# How far a thick GaN film departs from the Stoney curvature

**The question.** A 20 µm GaN drift layer lies on an engineered substrate. Its curvature is compared with the Stoney value. Which way, and how far, does the relative error move when one of these is changed: the film thickness, the substrate thickness, the substrate stiffness, or the mismatch strain?

**The result.** Let $h=h_f/h_s$ be the ratio of film to substrate thickness and $m=M_f/M_s$ the ratio of biaxial moduli. The linear bilayer curvature $\kappa$ and the Stoney curvature $\kappa_{St}$ obey

$$\frac{\kappa}{\kappa_{St}}=\frac{1+h}{D},\qquad D=1+4hm+6h^2m+4h^3m+h^4m^2,$$

$$\kappa_{St}=\frac{6M_f\varepsilon_m h_f}{M_s h_s^2},\qquad e\equiv\frac{\kappa}{\kappa_{St}}-1=h(1-4m)+O(h^2).$$

The comments below first supply the missing steps, then answer the question.

## Comments on the derivation

**On the premises.** Both layers are linear elastic, uniform through their thickness and perfectly bonded. Strains and deflections are small, the stress is equal in all in-plane directions, the outer faces are free, and edge regions are left out. The engineered substrate is represented by one homogeneous plate with a single modulus $M_s$.

**On the sign of $\varepsilon_m$.** The mismatch strain $\varepsilon_m$ is the elastic strain of the film while the substrate is held flat and unstrained. It is positive in tension. Positive $\kappa$ means that the centre of curvature lies on the film side.

**On "balance of forces and moments".** Put $z=0$ at the interface, with the film at $0<z<h_f$ and the substrate at $-h_s<z<0$. Bending adds the strain $\varepsilon_0-\kappa z$ to both layers, so the stresses are

$$\sigma_s=M_s(\varepsilon_0-\kappa z),\qquad \sigma_f=M_f(\varepsilon_m+\varepsilon_0-\kappa z).$$

No external load acts, hence $\int\sigma\,dz=0$ and $\int\sigma z\,dz=0$. With $k=\kappa h_s$ these two conditions become

$$\varepsilon_0(1+hm)+\tfrac12k(1-h^2m)=-hm\,\varepsilon_m,$$

$$\tfrac12\varepsilon_0(1-h^2m)+\tfrac13k(1+h^3m)=\tfrac12h^2m\,\varepsilon_m.$$

Eliminating $\varepsilon_0$ leaves

$$k\left[\tfrac13(1+hm)(1+h^3m)-\tfrac14(1-h^2m)^2\right]=\tfrac12hm(1+h)\,\varepsilon_m.$$

The bracket equals $D/12$. Therefore

$$\kappa=\frac{6\varepsilon_m}{h_s}\,\frac{hm(1+h)}{D},\qquad \varepsilon_0=-\varepsilon_m\,\frac{hm(4+3h+h^3m)}{D}.$$

Since $\kappa_{St}=6\varepsilon_m hm/h_s$, division gives the stated ratio.

**On the origin of $1-4m$.** The two parts have separate causes. The film force acts at the film's mid-plane, so its lever arm to the substrate's mid-plane is $(h_s+h_f)/2$ instead of $h_s/2$. This raises the curvature by the fraction $h$.

The substrate also yields, and the film loses part of its strain. To first order in $h$ the interface strain is $\varepsilon_0=-4hm\,\varepsilon_m$. Of this, $-hm\,\varepsilon_m$ is uniform contraction of the substrate's mid-plane, and $-3hm\,\varepsilon_m$ is the bending strain at its surface. The driving force falls by the fraction $4hm$, and the sum of both effects is $h-4hm$.

**On the next term.** Expanding one order further gives

$$e=h(1-4m)+2m(8m-5)h^2+O(h^3).$$

For $m>5/8$ the second term is positive. It then opposes the negative first term.

**On the word "error".** Here $e$ is referred to the Stoney value. If the error of the Stoney formula is referred to the bilayer value instead, it is $\kappa_{St}/\kappa-1=-e/(1+e)$. The two definitions have opposite signs and agree in magnitude to first order.

**On "the film stress".** The stress in $\kappa_{St}$ is the mismatch stress $\sigma_m=M_f\varepsilon_m$, which the film has before the substrate yields. The mean stress after bending is smaller:

$$\bar\sigma_f=\sigma_m\,\frac{1+mh^3}{D}.$$

If $\bar\sigma_f$ is put into the Stoney formula in place of $\sigma_m$, the ratio of bilayer to Stoney curvature becomes $(1+h)/(1+mh^3)$. Its leading error is $+h$, without the term $-4hm$, because the loss of strain is already contained in $\bar\sigma_f$. A statement about the sign of the error therefore needs a statement about the stress.

## Comments on the starting case

**On the film modulus.** For a $c$-plane film the free surface requires $\sigma_{33}=0$, hence $\varepsilon_{33}=-2(C_{13}/C_{33})\varepsilon$ for an in-plane strain $\varepsilon$. Inserting this into the in-plane stress gives

$$M_f=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}.$$

The compiled values for GaN are $C_{11}=$ 390 GPa and $C_{33}=$ 398 GPa (Oses 2018). The model adds the assumed constants $C_{12}=$ 140 GPa and $C_{13}=$ 100 GPa, which yields $M_f=$ 480 GPa.

**On the substrate.** Its thickness is 725 µm, and its biaxial modulus is assumed to be 400 GPa. With a film of 20 µm this gives $h=$ 0.0276 and $m=$ 1.20. The numbers that follow belong to this model.

**On the size of the error.** The leading term is −10.5 %, and the full ratio gives $e=$ −9.70 %. The bilayer bends less than the Stoney formula states.

For an assumed mismatch strain of 0.01 %, the Stoney curvature is 0.0274 m⁻¹ and the bilayer curvature is 0.0247 m⁻¹. Read backwards through the Stoney formula, the bilayer curvature gives a stress of 43.3 MPa. This lies between the mean film stress of 42.2 MPa and the mismatch stress of 48.0 MPa. Dividing the Stoney reading by $(1+h)/D$ recovers the mismatch stress.

## Comments on the response

Each change starts from the case above and leaves the other inputs as they were.

**Change 1: the film grows to 40 µm.**

*Reasoning.* The ratio $h$ doubles and $m$ stays. The leading error keeps its negative sign and doubles. Since $m>5/8$, the second-order term is positive and grows fourfold, so to second order the magnitude of the error less than doubles.

*Calculation.* The error becomes −18.0 %, which is 1.86 times the starting error. The Stoney curvature doubles, whereas the bilayer curvature grows by the factor 1.82.

**Change 2: the substrate is thickened to 1000 µm.**

*Reasoning.* The leading error is proportional to $1/h_s$. It stays negative and shrinks by the factor 0.725. The curvature responds more strongly, because $\kappa_{St}$ is proportional to $1/h_s^2$.

*Calculation.* The error becomes −7.18 %, or 0.740 times the starting error. The bilayer curvature falls to 0.540 times its starting value. That factor lies above the Stoney factor $(h_s/h_s')^2=$ 0.526, where $h_s'$ is the new thickness, because the smaller error returns part of the curvature.

**Change 3: the substrate modulus is halved to an assumed 200 GPa.**

*Reasoning.* Now $m$ doubles and $h$ stays. The loss of strain $4hm$ doubles, but the lever-arm gain $h$ does not. The leading error therefore grows by

$$\frac{8m-1}{4m-1}=2+\frac{1}{4m-1},$$

which is more than two for $m>1/4$. Here the factor is 2.26. The second-order term changes from $2m(8m-5)h^2$ to $4m(16m-5)h^2$ and works against this growth.

*Calculation.* The error becomes −19.5 %, or 2.01 times the starting error. It is larger in magnitude than in Change 1, although $hm$ is the same in both. Thickening the film also lengthens the lever arm; softening the substrate does not. The wafer still bends more than at the start, by the factor 1.78: a growing shortfall against Stoney is compatible with a growing curvature.

**Change 4: the substrate modulus is raised to $4M_f$.**

*Reasoning.* This makes $m=1/4$, and the leading error vanishes. The sign is then set by the next term, $2m(8m-5)h^2=-\tfrac32h^2$, which is negative. No sign reversal has occurred at this point. More generally,

$$D-(1+h)=h(4m-1)+6h^2m+4h^3m+h^4m^2,$$

which is positive for every $h>0$ if $m\ge1/4$. A positive $e$ requires $m<1/4$ and a sufficiently small $h$.

*Calculation.* The hypothetical plate has $M_s=$ 1920 GPa. The error is −0.113 %, and the estimate $-\tfrac32h^2$ gives −0.114 %.

**Change 5: the mismatch strain is doubled to an assumed 0.02 %.**

*Reasoning.* Both curvatures are proportional to $\varepsilon_m$, which cancels from their ratio. The relative error does not respond. The absolute difference between the curvatures doubles.

*Calculation.* The error remains −9.70 %. The difference $\kappa_{St}-\kappa$ rises from 0.00265 m⁻¹ to 0.00531 m⁻¹.

## The responses side by side

The last column is the bilayer curvature divided by its starting value.

| Case | $h$ | $m$ | $h(1-4m)$ in % | $e$ in % | Curvature factor |
|---|---:|---:|---:|---:|---:|
| Start | 0.0276 | 1.20 | −10.5 | −9.70 | 1 |
| 1: thicker film | 0.0552 | 1.20 | −21.0 | −18.0 | 1.82 |
| 2: thicker substrate | 0.0200 | 1.20 | −7.59 | −7.18 | 0.540 |
| 3: softer substrate | 0.0276 | 2.40 | −23.7 | −19.5 | 1.78 |
| 4: $M_s=4M_f$ | 0.0276 | 1/4 | 0 | −0.113 | 0.231 |
| 5: doubled mismatch | 0.0276 | 1.20 | −10.5 | −9.70 | 2 |

**On reading the table.** The relative error depends on $h$ and $m$ alone, while the curvature also depends on $\varepsilon_m$ and $h_s$. The two can therefore respond differently to the same change. In Change 3 the curvature and the magnitude of the error both rise; in Change 5 the curvature rises and the relative error stays fixed.

The error becomes more negative as the film thickens on all four substrates, most steeply on the softer one, and it stays close to zero for $M_s=4M_f$. The curves show $e$ from the full ratio against $h_f$, with $h_s=$ 725 µm and $M_s=$ 400 GPa for the starting substrate; each of the others changes only $h_s$ to 1000 µm, or only $M_s$ to 200 GPa or $4M_f$. The vertical lines mark the starting film thickness and that of Change 1.

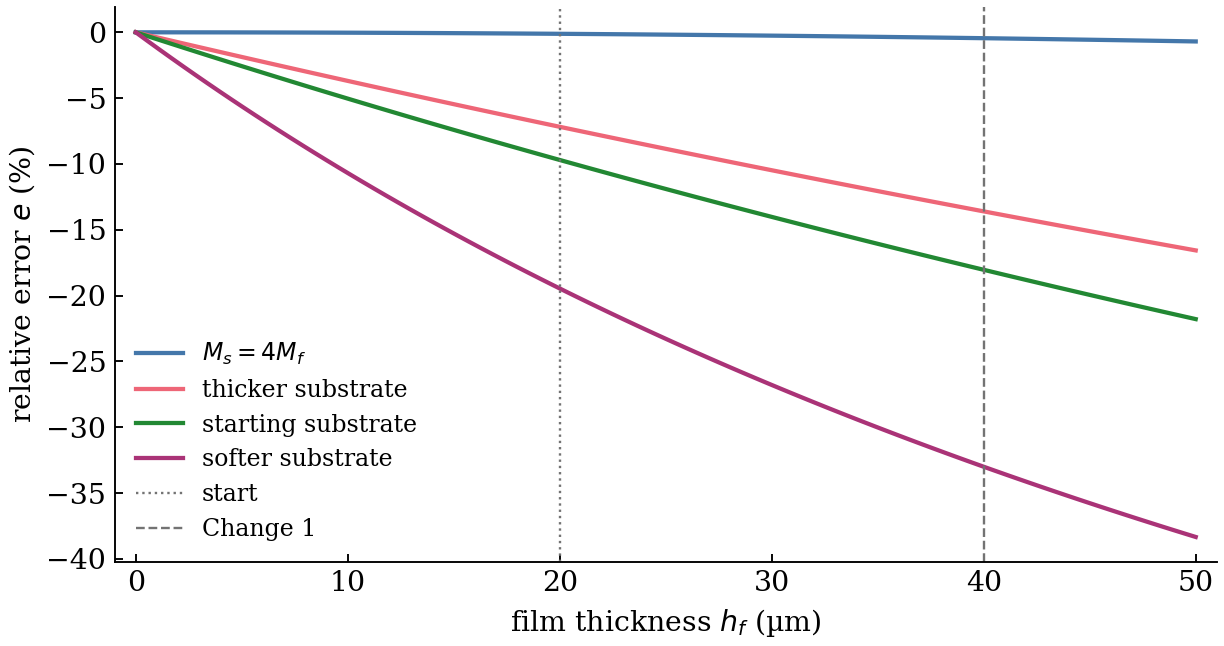

